GaAs (001) from GaCl and As₄: does chlorine leave as HCl or as GaCl₃?

Conventions
- Reduced pressures, with p° = 1 atm: g = pGaCl/p°, u = pAs₄/p°, h = pH₂/p°. They are dimensionless; gases are ideal.
- v is a vacant growth site, As* an arsenic atom on such a site, GaCl* a GaCl bound to As*. Their fractions of all growth sites are θᵥ, θₐ and q.
- Rates are per growth site and count chlorine atoms removed from the surface. k₁ and k₂ have the unit 1/s.
- Premises: one temperature, equivalent sites, random occupation, adsorption in equilibrium, desorption slow and without its reverse reactions. N₂ neither adsorbs nor reacts.

PROBLEM 1. Two rate laws

Hydrogen dissociates on separate sites z and removes chlorine one atom at a time:
  H₂(g) + 2 z ⇌ 2 H*
  GaCl* + H* → Ga* + HCl(g) + z
Gaseous GaCl removes it in pairs:
  2 GaCl* + GaCl(g) → 2 Ga* + GaCl₃(g)
Find both chlorine removal rates for small hydrogen coverage θ_H.

Solution
Dissociation equilibrium, with constant K_H:
  θ_H²/(1 − θ_H)² = K_H h
  θ_H = √(K_H h)/[1 + √(K_H h)]
For √(K_H h) ≪ 1 this becomes θ_H = √(K_H h). Let the surface step have rate k_s q θ_H. Then
  r₁ = k₁ q √h, with k₁ = k_s √K_H.

For the second route, mass action gives κ q² g events per site and second. Each event takes two chlorine atoms off the surface; the third atom in GaCl₃ comes with the gaseous GaCl. Hence
  r₂ = k₂ q² g, with k₂ = 2κ.

In both routes one Ga* stays behind per chlorine atom removed. It becomes part of the crystal and offers the next vacant site v, so the number of growth sites is conserved.

PROBLEM 2. The crossover condition

When does the GaCl₃ route remove more chlorine than the HCl route?

Solution
Write ρ = k₂/k₁. The ratio of the rates is
  R = r₂/r₁ = ρ q g/√h.
One factor q cancels, because r₁ is linear and r₂ quadratic in q. The second route wins for R > 1:
  q g > (k₁/k₂) √h.

In terms of pressures this reads
  q pGaCl > (k₁/k₂) √p° √pH₂.
The factor √p° can be absorbed into the rate constants. With r₁ = k₁′ q √pH₂ and r₂ = k₂′ q² pGaCl, the condition is q pGaCl > (k₁′/k₂′) √pH₂.

The fraction of chlorine leaving by the second route is
  f = r₂/(r₁ + r₂) = R/(1 + R),
which equals 1/2 at the crossover.

PROBLEM 3. The coverage q

Adsorption proceeds in two equilibrated steps:
  As₄(g) + 4 v ⇌ 4 As*
  GaCl(g) + As* ⇌ GaCl*
Express q through g and u.

Solution
The first equilibrium gives (θₐ/θᵥ)⁴ = K₄ u. Taking the fourth root, with L = K₄^(1/4),
  θₐ = a θᵥ, a = L u^(1/4).
The second, with constant K, gives
  q = K g θₐ = b g θᵥ, b = aK.
Each site is in one of three states, so θᵥ + θₐ + q = 1. Therefore
  θᵥ = 1/D, θₐ = a/D, q = b g/D,
  D = 1 + a + b g.

PROBLEM 4. Pressure orders and the meaning of low coverage

Find how R responds to each pressure with the other two held fixed. Then take the limit of low coverage.

Solution
Insert q into R:
  R = ρ b g²/(D √h).

Order in GaCl: ∂ln q/∂ln g = 1 − b g/D = 1 − q. The explicit factor g adds 1:
  ∂ln R/∂ln g = 2 − q.

Order in As₄: b is proportional to a, so ∂ln q/∂ln a = 1 − (a + b g)/D = θᵥ. Since a varies as u^(1/4),
  ∂ln R/∂ln u = θᵥ/4.

Order in H₂: q does not contain h, so
  ∂ln R/∂ln h = −1/2.

Low total coverage means a ≪ 1 and b g ≪ 1. Then D → 1 and
  R → ρ L K g² u^(1/4)/√h.
This is the scaling pGaCl² pAs₄^(1/4)/√pH₂.

A small q alone does not suffice for the As₄ exponent. On an arsenic-covered surface, a → ∞, the coverage tends to
  q → K g/(1 + K g).
This can be small when K g is small, yet it no longer depends on u. The exponent 1/4 requires nearly all growth sites to be vacant.

PROBLEM 5. The GaCl pressure at the crossover

Solve R = 1 for g at fixed u and h, without assuming low coverage.

Solution
Set s = √h/ρ. The condition q g = s becomes
  b g² = s(1 + a + b g)
  b g² − s b g − s(1 + a) = 0.
The product of the roots, −s(1 + a)/b, is negative, so one root is positive:
  g_c = s/2 + √[s²/4 + s(1 + a)/b].
Since 2 − q > 0, R rises with g. The GaCl₃ route therefore wins for g > g_c.

At low total coverage, D = 1 reduces the condition to b g² = s:
  g_c = h^(1/4) u^(−1/8)/√(ρ L K).
A sixteenfold cut in hydrogen pressure then halves the GaCl pressure needed for the crossover.

PROBLEM 6. GaAs (001) in an N₂-rich carrier

A reactor at total pressure p° supplies g = 0.002 and u = 0.0001. The carrier contains h = 0.01, with N₂ as the balance. For the surface take the assumed model parameters L = 0.5, K = 100 and ρ = 10000.
(i) Which route removes more chlorine?
(ii) At what hydrogen pressure do the routes tie?
(iii) What changes if h is raised to 0.9 at the same g, u and total pressure?

Solution
The N₂ mole fraction is 1 − g − u − h = 0.9879, so the carrier is N₂-rich.

Coverage:
  a = L u^(1/4) = 0.0500
  b g = aKg = 0.0100
  D = 1.060
  θᵥ = 0.943, θₐ = 0.0472, q = 0.00943

(i) The rate ratio is
  R = ρ q g/√h = 1.89.
It exceeds 1: the GaCl₃ route wins and carries the fraction f = 0.654 of the chlorine. The low-coverage formula gives R = 2.00, larger than the full result by the factor D.

The same conclusion follows from the GaCl threshold. Problem 5 gives g_c = 0.00145, below the supplied g.

The local pressure orders are 2 − q = 1.99 for GaCl, θᵥ/4 = 0.236 for As₄ and −1/2 for H₂.

(ii) With g and u fixed, q is fixed. Setting R = 1 gives
  h_c = (ρ q g)² = 0.0356.
Below this reduced pressure the GaCl₃ route leads; above it the HCl route leads. The supplied h lies below h_c.

(iii) Hydrogen replaces N₂, while q stays the same. Now
  R = 0.199, f = 0.166,
and the HCl route wins. The crossover GaCl pressure has risen to g_c = 0.00451, above the supplied g.

The total chlorine removal rate is
  r₁ + r₂ = k₁ q(√h + ρ q g).
Going from the H₂-rich to the N₂-rich carrier multiplies r₁ by 0.105, but the total by 0.254. The GaCl₃ term does not contain h and is unchanged, so it softens the fall. Because each removed chlorine atom leaves one Ga atom in the crystal, the gallium incorporation rate changes by the same factor as the total.

How do the two routes share the chlorine removal as hydrogen replaces N₂? The plot shows r₁, r₂ and their sum, each divided by k₁, against h at fixed g = 0.002 and u = 0.0001, with the assumed L = 0.5, K = 100 and ρ = 10000. The HCl rate rises with h and crosses the constant GaCl₃ rate at h_c = 0.0356; towards low h the total levels off, because the GaCl₃ route remains.

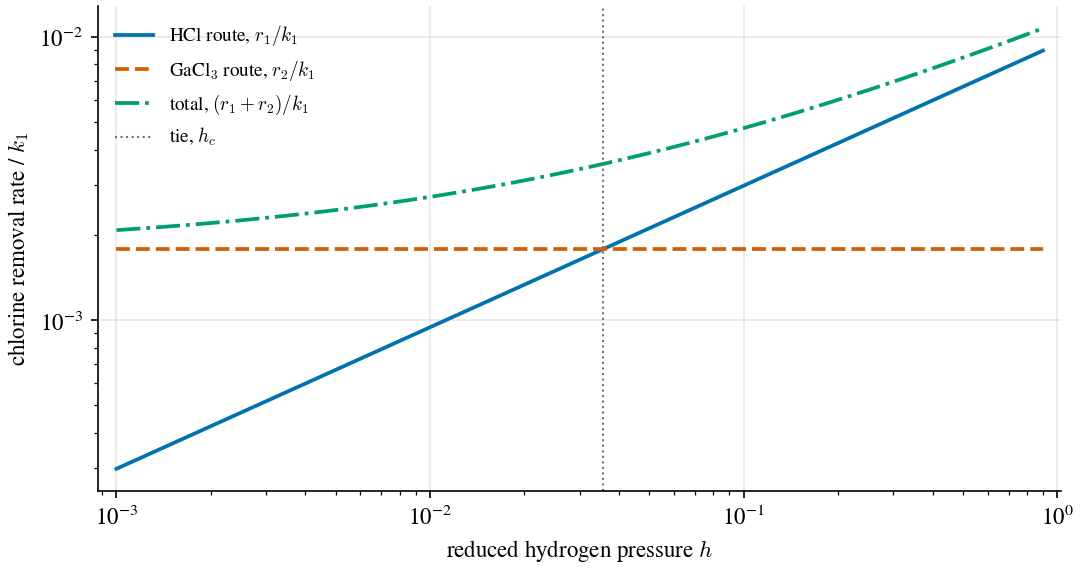

These numbers belong to the model surface with the assumed L, K and ρ. Within the stated premises, the N₂-rich carrier favours GaCl₃ by weakening the competing HCl route, without changing the GaCl coverage.